APPENDIX. SPIN MIXING NEAR THE X POINT: LIMITS AND SCALING

1. Model and conventions

Take a crystal with inversion and time-reversal symmetry, so that each level at wave vector k is a Kramers pair. Near X keep two orbital bands, 1 and 2, with half splitting δ(k), and a spin-orbit energy V ≥ 0 that flips the spin along z while it changes the band. With Pauli matrices τ for the band and σ for the spin, and energies measured from the mean of the two bands,

H = δ τz + V τy σx.

The terms anticommute, so H² = E² with E = √(δ² + V²), and the pairs lie at ±E. The mixing parameter of a pair is b² = 1/2 − max⟨Sz⟩/ħ, where the maximum runs over all normalised states of the pair.

Let P = (1 + H/E)/2 project on the upper pair. Since σz commutes with τz and anticommutes with τyσx,

(PσzP)² = ½ P[1 + (δτz − Vτyσx)/E]P = ½[1 + (δ² − V²)/E²]P = (δ²/E²)P.

The trace of PσzP vanishes, so its two eigenvalues in the pair are ±|δ|/E. The lower pair gives the same values. Hence

b² = ½ [1 − |δ|/√(δ² + V²)].

A second orbital coupling δ₂τx also commutes with σz and anticommutes with the other two terms. It replaces |δ| by √(δ² + δ₂²).

2. Dimensional analysis and the local crossover

Two energies enter, so b² depends on |δ|/V alone. The expansions are

|δ| ≫ V: b² = V²/4δ² − 3V⁴/16δ⁴ + …
|δ| ≪ V: b² = ½ − ½(|δ|/V) + ¼(|δ|/V)³ − …

The leading terms meet at |δ| = V/√2, where the full formula gives b² = 0.211. The region |δ| ≲ V is the spin hot spot.

3. A valley close to X

Let the valley minimum lie at distance q₀ from X, with isotropic mass m, and let its mirror valley lie at the same distance on the other side. With qz measured from X along the line of the minima, the two parabolas have half splitting |δ| = ħ²q₀|qz|/m. They cross on the plane qz = 0, at the lowest energy Eb = ½ħ²q₀²/m above the minima. The Fermi energy EF is measured from the minima.

Averages ⟨…⟩ run over the Fermi sphere of V = 0, weighted by the density of states. On this sphere qz = −q₀ + kF u, with u uniform between −1 and 1. Therefore

δ = −δ₀ + D u, δ₀ = 2Eb, D = 2√(Eb EF).

For constant V, ⟨b²⟩ depends on V/Eb and EF/Eb. Integration gives

⟨b²⟩ = ½ − ¼[G(D + δ₀) + G(D − δ₀)]/D, G(x) = sgn(x)[√(x² + V²) − V].

Expansion for V ≪ |D − δ₀| yields two regimes:

EF < Eb: ⟨b²⟩ ≈ V²/[16 Eb(Eb − EF)]
EF > Eb: ⟨b²⟩ ≈ V/[4√(Eb EF)] − V²/[16 Eb(EF − Eb)]

Below Eb the sphere misses the crossing plane and the mixing is quadratic in V. For EF ≪ Eb it tends to (V²/16Eb²)(1 + EF/Eb). Above Eb the sphere carries a circle of degeneracy, a hot line, and the mixing is linear in V. At EF = Eb, where the sphere touches the plane, ⟨b²⟩ ≈ ¼(V/D) − V²/16D², whose leading term is half of ½(V/D). Near this point D − δ₀ ≈ EF − Eb, so the crossover has a width of order V in Fermi energy.

⟨b²⟩ from the full formula for constant V is plotted against EF on a logarithmic scale, with assumed values Eb = 120 meV and V = 0.5, 2 and 8 meV. Well below Eb the curves lie about twice as far apart as well above it, which is the change from quadratic to linear mixing. The rise at Eb is higher and sharper for smaller V.

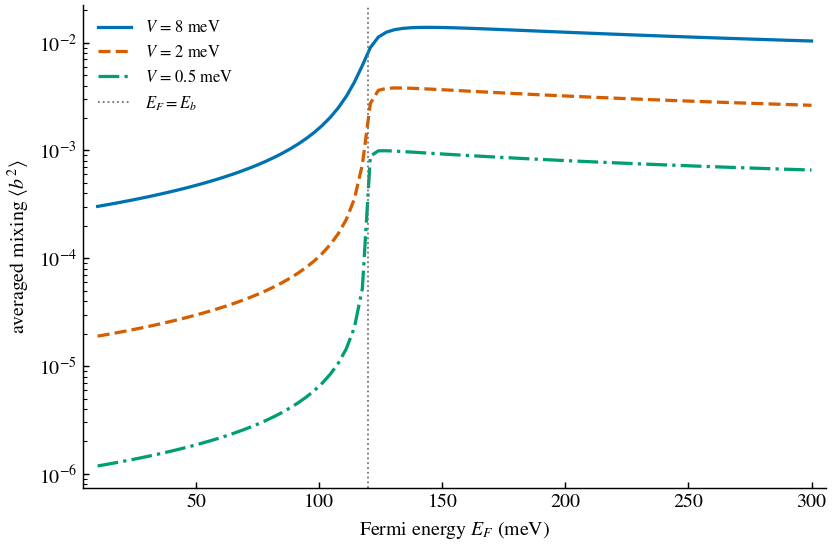

At a fixed ratio EF/Eb the hot line gives ⟨b²⟩ ∝ V/EF. At fixed Eb it gives V/√EF. If Eb is lowered at fixed V ≪ EF, saturation sets in at D ≈ V, that is at Eb ≈ V²/4EF. Far below that value ⟨b²⟩ ≈ ½ − ¼(D/V).

If V grows linearly with the wave vector transverse to z, V = L k⊥/q₀ with L an energy, the hot circle has V = L√(EF/Eb − 1). For small L this local value sets the leading term,

⟨b²⟩ ≈ (L/4Eb)√(1 − Eb/EF), EF > Eb.

The linear term then starts from zero at EF = Eb and saturates at L/4Eb for EF ≫ Eb.

4. Degeneracy points

With two orbital couplings, degeneracy requires δ = δ₂ = 0, which are two conditions on a surface and leave isolated points. As a model take constant V and a uniformly weighted Fermi sphere on which √(δ² + δ₂²) = D sin ϑ, with degeneracies at the two poles. Put r = V/D and M = 1/(1 + r²). Then

⟨b²⟩ = ½ − ½[√(1 + r²) E(M) − r² K(M)/√(1 + r²)],

where K and E are the complete elliptic integrals of parameter M. For small r, K ≈ ln(4/r) and E ≈ 1 + (r²/2)[ln(4/r) − ½], so

⟨b²⟩ ≈ (r²/4)[ln(4/r) − ½].

If D is proportional to EF, this is the law (V/EF)² ln(EF/V). The logarithm comes from the tail V²/4δ² between |δ| ≈ V and |δ| ≈ D, whereas the hot line collects its leading term from |δ| of order V.

5. From mixing to relaxation

Let scattering be elastic and spin independent. Let its matrix elements between the orbital states at k and k′ be uncorrelated, with one common mean square for all four band pairs, and let 1/τ be the total scattering rate. Take ħ/τ to be far below twice V, the smallest splitting at fixed k, so that coherence between the bands can be dropped.

Each pair state has weights 1 − b² and b² on the two spin directions. The fraction of events that flip the pair label is (1 − b²)b′² + b²(1 − b′²). With c = 1 − 2b², the fraction without a flip minus that with a flip is cc′. The population difference s of a pair then obeys

ds/dt = [c⟨cs⟩ − s]/τ.

The total spin is proportional to ⟨cs⟩. Multiplication by c and averaging gives

1/T₁ = (1 − ⟨c²⟩)/τ = 4⟨b²(1 − b²)⟩/τ = ⟨V²/(δ² + V²)⟩/τ,

where δ² stands for δ² + δ₂² if both couplings act. Because 0 ≤ b² ≤ ½, the rate is at most 4⟨b²⟩/τ and at least half this value. The limits for constant V are

No degeneracy, EF < Eb: τ/T₁ ≈ V²/(δ₀² − D²) ≈ 4⟨b²⟩
Hot line, EF > Eb: τ/T₁ ≈ (π/2)(V/D) − V²/(D² − δ₀²)
Hot points: τ/T₁ ≈ r² ln(2/r), r = V/D

The estimate 4⟨b²⟩/τ thus holds to leading order without degeneracy, and to leading logarithm for points. For a hot line the leading rate is π/4 times this estimate. If V exceeds every |δ| by far, b² tends to ½ and T₁ to τ.

6. Numbers for a model valley

The assumed parameters are V = 2 meV, Eb = 120 meV and τ = 2 ps. The results belong to this model valley and are not measured properties of silicon. Here ħ/τ = 0.329 meV, less than V/5.

EF = 40 meV, no degeneracy:
D = 139 meV, ⟨b²⟩ = 2.60 × 10⁻⁵, T₁ = 19.2 ns.

EF = 200 meV, hot line:
D = 310 meV, ⟨b²⟩ = 0.00320, T₁ = 0.199 ns.

Hot points on the sphere of section 4, with the same D = 310 meV:
⟨b²⟩ = 6.18 × 10⁻⁵, T₁ = 8.37 ns.

Between the first two cases the Fermi energy rises by a factor of 5.00 and the relaxation rate by a factor of 96.3. Replacing the hot line by hot points at equal D lowers the rate by a factor of 42.0.